Student: The claim is that six point charges at distance a split a d level by an amount proportional to ⟨r⁴⟩/a⁵, and that a cube of charges multiplies the splitting by −8/9 and a tetrahedron by −4/9. But the potential of a point charge contains multipoles of every order. Why should a single one decide the splitting, and under what premises?

Lecturer: There are three premises. First, an electron of charge −e, with e > 0, moves in a central potential and occupies a d level. Its five orbital states are R(r)Y₂ₘ(θ, φ), with one real radial function normalised by ∫R²r² dr = 1, and the Hamiltonian does not act on spin. Second, N fixed point charges −Q, with Q > 0, sit at the positions a nⱼ, where the nⱼ are unit vectors. Third, their effect is taken to first order. By degenerate perturbation theory the level shifts are then the eigenvalues of the 5 × 5 matrix of the added potential energy between the five states.

Write the electron's position as r u, with the unit vector

u = (ξ, η, ζ) = (x, y, z)/r = (sin θ cos φ, sin θ sin φ, cos θ).

In SI units the added potential energy is

V = κ Σⱼ 1/|r u − a nⱼ|, with κ = Qe/(4πε₀). (1)

It is positive because like charges repel. Radial integrals run from 0 to ∞ unless limits are shown, and A[F] denotes the average of a function F over directions, (1/4π)∫F dΩ.

Student: You have not said where the charges are, and the form of V depends on the axes.

Lecturer: For the octahedron, N = 6 and the nⱼ point along the positive and negative x, y and z axes. For the cube, N = 8 and the nⱼ are (±1, ±1, ±1)/√3. For the tetrahedron, N = 4 and we keep those corners of the cube for which the product of the three signs is positive. The same axes serve for all three arrangements.

Now use the generating function of the Legendre polynomials Pₗ:

1/|r u − a n| = Σₗ wₗ(r) Pₗ(u·n), (2)

where l = 0, 1, 2, …, and wₗ = rˡ/aˡ⁺¹ for r < a, while wₗ = aˡ/rˡ⁺¹ for r > a. Summing over the charges gives

V = κ Σₗ wₗ(r) Sₗ(u), with Sₗ(u) = Σⱼ Pₗ(u·nⱼ). (3)

The arrangement of the charges is now contained in the angular functions Sₗ.

Student: The potential is infinite at each charge. I doubt that you may integrate that series term by term.

Lecturer: Do the angular integral first, at fixed r. Since |Pₗ| ≤ 1 on the interval from −1 to 1, the series is bounded by a convergent geometric series for every r ≠ a. It therefore converges uniformly in the direction u and may be integrated over directions term by term. The Coulomb singularity is integrable in three dimensions, and the single radius r = a has measure zero in the remaining radial integral.

Student: Then I still have infinitely many functions Sₗ to work out.

Lecturer: Two properties restrict them. The first comes from the addition theorem. With spherical harmonics orthonormal on the unit sphere and carrying the Condon–Shortley phase, it reads

Pₗ(u·n) = [4π/(2l + 1)] Σₘ Yₗₘ*(n) Yₗₘ(u). (4)

So Sₗ is a combination of spherical harmonics of degree l. Equivalently, rˡSₗ is a homogeneous polynomial of degree l in x, y, z that satisfies Laplace's equation.

The second is symmetry. If an orthogonal transformation G permutes the charges, then Pₗ(Gu·nⱼ) = Pₗ(u·G⁻¹nⱼ), and the sum over j is merely reordered. Hence Sₗ(Gu) = Sₗ(u). The octahedron and the cube are both mapped onto themselves by the 6 permutations of x, y, z combined with the 8 choices of their signs. These 48 operations form the full cubic group, and I call a polynomial that they leave unchanged a cubic invariant. We need the cubic invariants that are homogeneous and harmonic.

Student: Can you find them without a character table?

Lecturer: Yes, by listing monomials. Invariance under x → −x removes every odd power of x, and likewise for y and z. A cubic invariant is therefore a polynomial in x², y², z², and there is none of odd degree. Invariance under permutations makes it symmetric in these three squares.

At degree two that leaves the multiples of x² + y² + z² = r². But ∇²r² = 6, so no nonzero multiple is harmonic. Thus S₂ vanishes for the octahedron and the cube, as do all Sₗ with odd l.

At degree four there are two symmetric combinations, x⁴ + y⁴ + z⁴ and x²y² + y²z² + z²x². Since r⁴ is the first plus twice the second, the general invariant can be written α(x⁴ + y⁴ + z⁴) + βr⁴. Its Laplacian follows from

∇²(x⁴ + y⁴ + z⁴) = 12r², ∇²r⁴ = 20r².

It vanishes when 12α + 20β = 0, that is, when β = −(3/5)α. Up to a factor there is therefore one harmonic cubic invariant of degree four,

K = x⁴ + y⁴ + z⁴ − (3/5)r⁴, (5)

and it is the lowest one beyond the constant. Call its angular part f = K/r⁴ = ξ⁴ + η⁴ + ζ⁴ − 3/5.

Student: A spherical harmonic of degree four must average to zero over the sphere. You chose 3/5 to satisfy Laplace's equation, so the zero average should follow. Can you confirm it?

Lecturer: The average of ζ⁴ is half the integral of ζ⁴ from −1 to 1, which is 1/5. The averages of ξ⁴ and η⁴ are the same by rotational symmetry. The three add up to 3/5, so A[f] = 0.

Student: I see no square root in K. Where does the √(5/14) in the usual form of the cubic harmonic come from?

Lecturer: From the normalisation of the spherical harmonics. Use cos⁴φ + sin⁴φ = (3 + cos 4φ)/4 and sin²θ = 1 − ζ². Then

f = (3/4)(1 − ζ²)² + ζ⁴ − 3/5 + (1/4) sin⁴θ cos 4φ.

Collecting the powers of ζ gives

f = (1/20)[35ζ⁴ − 30ζ² + 3 + 5 sin⁴θ cos 4φ]. (6)

The harmonics with this dependence on the angles are

Y₄,₀ = [3/(16√π)] (35ζ⁴ − 30ζ² + 3),

Y₄,±₄ = [3/(16√π)] √(35/2) sin⁴θ exp(±4iφ).

The sum Y₄,₄ + Y₄,₋₄ is the common prefactor 3/(16√π) times √70 sin⁴θ cos 4φ. Equation (6) asks for the coefficient 5 in place of √70, so this sum must be multiplied by 5/√70 = √(5/14). The result is

Y₄,₀ + √(5/14)(Y₄,₄ + Y₄,₋₄) = [15/(4√π)] f. (7)

By orthonormality the squared norm of the left side is 1 + 2(5/14) = 12/7, so multiplying it by √(7/12) gives the normalised cubic harmonic. The squared norm of the right side is (15/2)² A[f²]. Equating the two gives

A[f²] = 16/525. (8)

Student: Is the plus sign in (7) a matter of phase convention?

Lecturer: The Condon–Shortley factor (−1)ᵐ equals 1 for m = ±4, so it does not affect that sign. The choice of axes does. Turning the x and y axes about z by π/4 changes cos 4φ into −cos 4φ, and the same function then has a minus sign before √(5/14). Equation (7) holds with the coordinate axes along the fourfold axes of the cube, as we chose them.

Student: Symmetry has given you the shape of S₄ but not its size. Do you now expand the fourth powers for every charge?

Lecturer: One direction is enough. Since the harmonic invariant of degree four is unique up to a factor,

S₄(u) = C f(u), (9)

with a constant C for each arrangement. Take u along the positive z axis, where f = 1 − 3/5 = 2/5. There u·nⱼ is the z component of nⱼ, and we need P₄(t) = (35t⁴ − 30t² + 3)/8 at three arguments:

P₄(±1) = 1, P₄(0) = 3/8, P₄(±1/√3) = −7/18.

The octahedron has two charges on the z axis and four in the plane z = 0. On that axis S₄ = 2 + 4(3/8) = 7/2, and division by 2/5 gives C = 35/4. All eight charges of the cube have z component ±1/√3. On the axis S₄ = 8(−7/18) = −28/9, and C = −70/9.

Student: The tetrahedron is not invariant under x → −x. Your list of invariants does not apply to it, and degree four need not be its lowest term.

Lecturer: It does have a lower term. Its four unit vectors add to zero, so S₁ = 0. For l = 3 use P₃(t) = (5t³ − 3t)/2. The linear parts again add to zero, and the cubes give

(x + y + z)³ + (x − y − z)³ + (−x + y − z)³ + (−x − y + z)³ = 24xyz.

Hence r³S₃ = (20/√3)xyz for the tetrahedron. The statement that degree four comes first belongs to the full cubic group.

For the even degrees, note that the tetrahedron and its image under inversion together make up the cube. Because Pₗ(−t) = (−1)ˡPₗ(t), the two tetrahedra contribute equally to each even Sₗ. Every even Sₗ of the tetrahedron is thus half that of the cube. In particular S₂ = 0, and (9) holds with half the cube's constant. Altogether,

C = 35/4 (octahedron), C = −70/9 (cube), C = −35/9 (tetrahedron). (10)

The last two are −8/9 and −4/9 times the first.

Student: A cube has more charges than an octahedron, yet its coefficient is smaller in magnitude and opposite in sign. I would like to see that without singling out the z axis.

Lecturer: Project (9) onto f. For a spherical harmonic of degree four, the addition theorem (4) and orthonormality give A[f(u)P₄(u·n)] = f(n)/9. Multiplying (9) by f and averaging therefore gives C A[f²] = (1/9)Σⱼ f(nⱼ). With (8),

C = (175/48) Σⱼ f(nⱼ). (11)

Each charge contributes in proportion to the value of f in its own direction. Along a coordinate axis f = 2/5. Along a body diagonal f = 3(1/9) − 3/5 = −4/15, which is −2/3 of the axial value. The cube has 8/6 as many charges as the octahedron, so the ratio is (8/6)(−2/3) = −8/9. For the tetrahedron it is (4/6)(−2/3) = −4/9. Both agree with (10).

Student: You still have the tetrahedron's xyz term, and degrees six, eight and beyond for all three arrangements. If you drop them because r/a is small, you need another premise.

Lecturer: Their matrix elements within the d level vanish whatever r/a is. Take as angular functions

g₁ = ξη, g₂ = ηζ, g₃ = ζξ, g₄ = ξ² − η², g₅ = 2ζ² − ξ² − η².

They are five independent harmonic polynomials of degree two evaluated on the unit sphere, so they span the same space as the Y₂ₘ. For any angular function F define

Mᵢₖ[F] = A[gᵢ F gₖ] / √(A[gᵢ²] A[gₖ²]).

By (3), the matrix of V between the normalised states is

Vᵢₖ = κ Σₗ Iₗ Mᵢₖ[Sₗ], with Iₗ = ∫wₗ(r) R²r² dr. (12)

The product gᵢgₖ comes from a homogeneous polynomial of degree four. By the decomposition theorem for homogeneous polynomials, such a polynomial can be written H₄ + r²H₂ + r⁴H₀, where each Hₗ is harmonic and homogeneous of degree l. On the sphere, gᵢgₖ therefore contains the degrees 0, 2 and 4 and no others. Spherical harmonics of different degree are orthogonal, so Mᵢₖ[Sₗ] = 0 for every odd l and every l above four. That removes the xyz term and all the higher terms.

We have also shown that S₂ = 0, and S₀ = N because P₀ = 1. What remains is

Vᵢₖ = κN I₀ Mᵢₖ[1] + κC I₄ Mᵢₖ[f]. (13)

Student: That is still a 5 × 5 matrix to diagonalise, and you have not shown that your basis is orthogonal.

Lecturer: One argument settles both points. Under the three reflections x → −x, y → −y and z → −z, the function g₁ is multiplied by the signs (−, −, +), g₂ by (+, −, −) and g₃ by (−, +, −), while g₄ and g₅ are unchanged. So for any two different functions, other than the pair g₄ and g₅, one of the reflections reverses the sign of their product. For that remaining pair, the exchange of x and y reverses g₄ and leaves g₅ unchanged.

These operations leave both f and the average over the sphere unchanged. Every off-diagonal element of M[f] and of M[1] therefore equals its own negative and is zero. Thus M[1] is the unit matrix, and the first term of (13) shifts all five states by the same amount, E₀ = κN I₀. The diagonal elements of M[f] are its eigenvalues.

Student: They are averages of polynomials of degree eight. How do you get them without a table of coupling coefficients?

Lecturer: From a Gaussian integral. Let λ, μ, ν be non-negative integers with sum p. Integrate x^(2λ) y^(2μ) z^(2ν) exp(−r²/2) over all space. In Cartesian coordinates the integral factorises into

(2π)^(3/2) (2λ − 1)!! (2μ − 1)!! (2ν − 1)!!,

where the double factorial is the product of the positive odd numbers up to its argument, and (−1)!! = 1. In spherical coordinates the same integral is the angular average of the monomial times

4π ∫r^(2p+2) exp(−r²/2) dr = (2π)^(3/2) (2p + 1)!!.

Equating the two forms gives

A[ξ^(2λ) η^(2μ) ζ^(2ν)] = (2λ − 1)!! (2μ − 1)!! (2ν − 1)!! / (2p + 1)!!. (14)

At degree four this yields A[ξ⁴] = 3/15 and A[ξ²η²] = 1/15. At degree eight the denominator is 9!! = 945, and

A[ξ⁸] = 105/945, A[ξ⁶η²] = 15/945, A[ξ⁴η⁴] = 9/945, A[ξ⁴η²ζ²] = 3/945.

Permuting ξ, η, ζ changes none of these values. Put σ = ξ⁴ + η⁴ + ζ⁴, so that f = σ − 3/5. The two averages we need are

A[ξ²η²σ] = (15 + 15 + 3)/945 = 33/945,

A[ξ⁴σ] = (105 + 9 + 9)/945 = 123/945.

For g₁ the diagonal element of σ is (33/945)/(1/15) = 11/21. Subtracting 3/5 gives −8/105. Permuting the coordinates gives the same value for g₂ and g₃.

For g₄ the square is ξ⁴ + η⁴ − 2ξ²η². Its average is (3 + 3 − 2)/15 = 4/15, and

A[g₄²σ] = (2 × 123 − 2 × 33)/945 = 4/21.

The diagonal element of σ is (4/21)/(4/15) = 5/7. Subtracting 3/5 gives 4/35.

Student: No permutation of the coordinates turns g₄ into g₅. You cannot just declare them degenerate.

Lecturer: Then we compute the element. The square of g₅ is

4ζ⁴ + ξ⁴ + η⁴ + 2ξ²η² − 4ζ²ξ² − 4ζ²η².

The coefficients of the fourth powers add to 6, and those of the mixed terms add to −6. Hence A[g₅²] = 6(3 − 1)/15 = 4/5, and A[g₅²σ] = 6(123 − 33)/945 = 4/7. The ratio is 5/7, as it was for g₄. So M[f] has two eigenvalues:

4/35 for g₄ and g₅, −8/105 for g₁, g₂ and g₃. (15)

The pair is labelled eg and the triple t₂g. For the tetrahedron, which lacks inversion symmetry, the labels are written e and t₂, and the formulas below apply with that change of name. Inserting (15) into (13) gives

E(eg) = E₀ + (4/35)κC I₄,

E(t₂g) = E₀ − (8/105)κC I₄.

Define 10Dq as the signed difference E(eg) − E(t₂g), with Dq read as a single symbol. Since 4/35 + 8/105 = 4/21,

10Dq = (4/21)κC I₄, E(eg) = E₀ + 6Dq, E(t₂g) = E₀ − 4Dq. (16)

With the constants (10) this becomes

10Dq = (5/3)κI₄ for the octahedron,
10Dq = −(8/9)(5/3)κI₄ = −(40/27)κI₄ for the cube,
10Dq = −(4/9)(5/3)κI₄ = −(20/27)κI₄ for the tetrahedron. (17)

The factors −8/9 and −4/9 compare arrangements with the same Q, the same a and the same radial function.

Student: A slip in any of those fractions would change the 5/3. Is there a second route to it?

Lecturer: There is one that avoids (14). The function g₅ equals 2P₂(ζ) and does not depend on φ. Averaging (4) over φ keeps the term with m = 0, so P₄(u·nⱼ) is replaced by P₄(ζ) times P₄ of the z component of nⱼ. The diagonal element of S₄ for g₅ is then the value of S₄ on the z axis multiplied by ∫P₂²P₄ dζ / ∫P₂² dζ, with both integrals from −1 to 1.

Comparing powers of ζ shows that P₂² = (18/35)P₄ + (2/7)P₂ + 1/5. The Legendre polynomials are orthogonal, with ∫Pₗ² dζ = 2/(2l + 1), so the ratio of integrals is (18/35)(2/9)/(2/5) = 2/7. For the octahedron, E(eg) − E₀ is therefore (2/7)(7/2)κI₄ = κI₄.

Next, by (4) with n = u, the squares of the five normalised d functions add to a constant. The trace of M[f] is thus proportional to A[f], which is zero. The two eg states at κI₄ must be balanced by the three t₂g states at −(2/3)κI₄. The difference is (5/3)κI₄, as in (17). The vanishing trace also accounts for the ratio of the shifts, since 2 × 6 − 3 × 4 = 0.

Student: Your result contains I₄, but the claim contained ⟨r⁴⟩/a⁵. Those differ if the electron can be found beyond the charges.

Lecturer: That is where a fourth premise enters. Let ⟨r⁴⟩ = ∫r⁴R²r² dr be finite. Splitting the integral I₄ at r = a and using the two forms of w₄ gives

⟨r⁴⟩/a⁵ − I₄ = ∫ (r⁴/a⁵ − a⁴/r⁵) R²r² dr, taken from a to ∞. (18)

If R vanishes for r > a, the right side is zero, and the octahedral splitting is

10Dq = (5/3) Qe⟨r⁴⟩/(4πε₀a⁵), (19)

to be multiplied by −8/9 for the cube and by −4/9 for the tetrahedron.

If R extends beyond a, the integrand in (18) is non-negative, so (19) is an upper bound on the first-order octahedral splitting, and (17) gives its value. The ratios −8/9 and −4/9 and the shifts +6Dq and −4Dq came from the angular integrals and hold in either case. So does the order of the levels, because w₄ > 0 makes I₄ positive. The eg pair lies above the triple in the octahedron and below it in the cube and the tetrahedron.

Student: Suppose I apply this to Mn²⁺ on the eightfold site of CaF₂, treating the ion as five 3d electrons. Your derivation has one electron. What does 10Dq mean for five?

Lecturer: Let the five share one radial function. In a Slater determinant, the expectation value of a sum of one-electron operators is the sum of the diagonal elements of the occupied states. With k electrons in eg and 5 − k in t₂g, the expectation value of the added potential energy is

5E₀ + [6k − 4(5 − k)]Dq = 5E₀ + (k − 2)(10Dq).

With one electron in each of the five orbitals, k = 2 and the term of degree four contributes nothing. Moving one electron from eg to t₂g changes this part of the energy by −10Dq. The quantity we calculate is that one-electron spacing, which does not include the repulsion among the five electrons.

Student: Then you need a distance, a charge and a radial function, and a lattice constant supplies just the first.

Lecturer: The other two are assumed parameters of a model. The compiled lattice constant of CaF₂ in the fluorite structure is L = 5.466 Å (listed by Råsander, 2015). In that structure a cation site at the origin is surrounded by eight anions at (±1, ±1, ±1)L/4, which is our cube. Assume that Mn²⁺ replaces Ca²⁺ without displacing them. Then

a = (√3/4)L = 2.367 Å.

The model consists of these eight neighbours, each an unscreened point charge with the assumed value Q/e = 1, so that κ = 14.40 eV Å. For the radial function assume R ∝ r² exp(−r/b), with an assumed decay length b = 0.2 Å.

Put s = 2r/b. The normalised radial probability is R²r² dr = s⁶ exp(−s) ds/6!, and therefore

⟨r⁴⟩ = (b/2)⁴ (10!/6!) = 315b⁴ = 0.504 Å⁴.

This gives κ⟨r⁴⟩/a⁵ = 97.7 meV. By (19), an octahedron of the same charges at the same distance would have 10Dq = 162.8 meV. Multiplying by −8/9 gives, for the cube,

10Dq = -144.8 meV.

Student: Your radial function does not vanish beyond a, so it violates the fourth premise.

Lecturer: Then we evaluate I₄ for it and use (17). Let s₀ = 2a/b, which here is 23.7. Inside the sphere of charges w₄ = s⁴/(a s₀⁴), and outside it w₄ = s₀⁵/(a s⁵). The inner integral is that of s¹⁰ exp(−s) from 0 to s₀, which defines the lower incomplete gamma function γ(11, s₀). The outer integral is that of s exp(−s) from s₀ to ∞, which equals (1 + s₀) exp(−s₀). Dividing their weighted sum by ⟨r⁴⟩/a⁵ = 10!/(6! a s₀⁴) gives

I₄/(⟨r⁴⟩/a⁵) = [γ(11, s₀) + s₀⁹(1 + s₀) exp(−s₀)]/10!. (20)

This ratio falls short of 1 by 0.049 percent, and the first-order splitting becomes 10Dq = -144.7 meV. Because it rests on the assumed Q and b, this value belongs to the point-charge model of the site. In that model the eg pair lies 86.8 meV below the common level E₀, and the t₂g triple lies 57.9 meV above it.

The splittings computed with I₄ and with ⟨r⁴⟩/a⁵ are indistinguishable at the assumed b, but they part for a more diffuse orbital, where ⟨r⁴⟩/a⁵ overestimates the magnitude. The plot shows 10Dq against b at fixed a = 2.367 Å and Q/e = 1, from (17) for all three arrangements and from (19) for the octahedron and, multiplied by −8/9, for the cube. At every b the curves from (17) for the cube and the tetrahedron remain −8/9 and −4/9 times that for the octahedron.

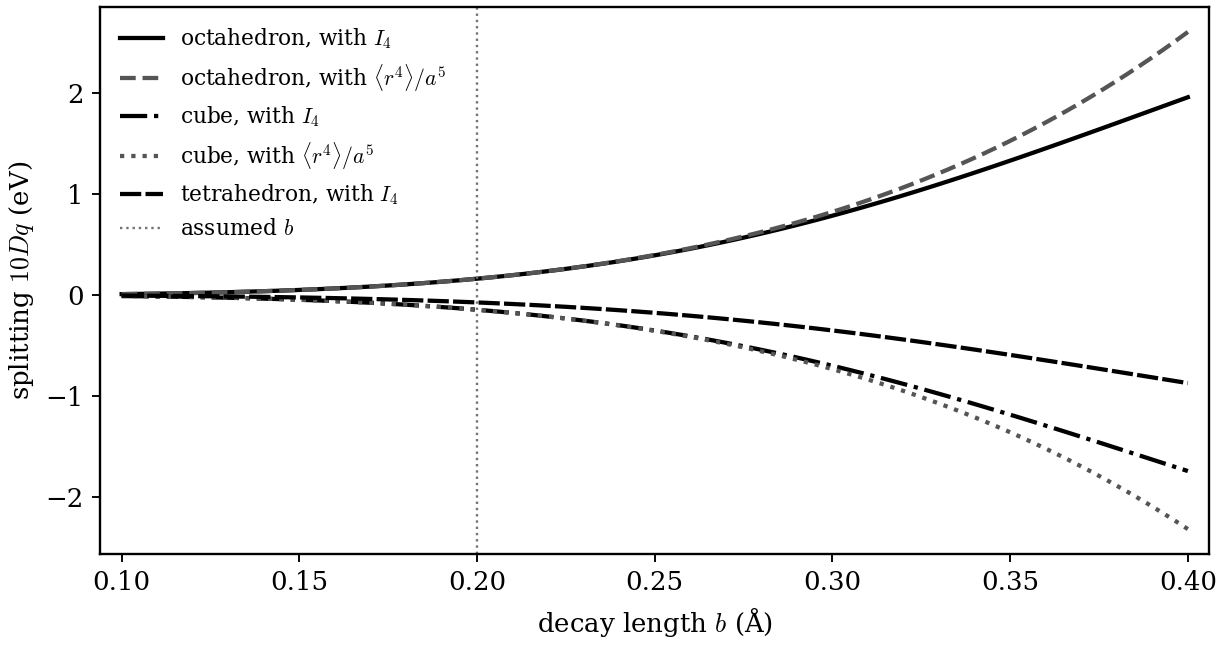

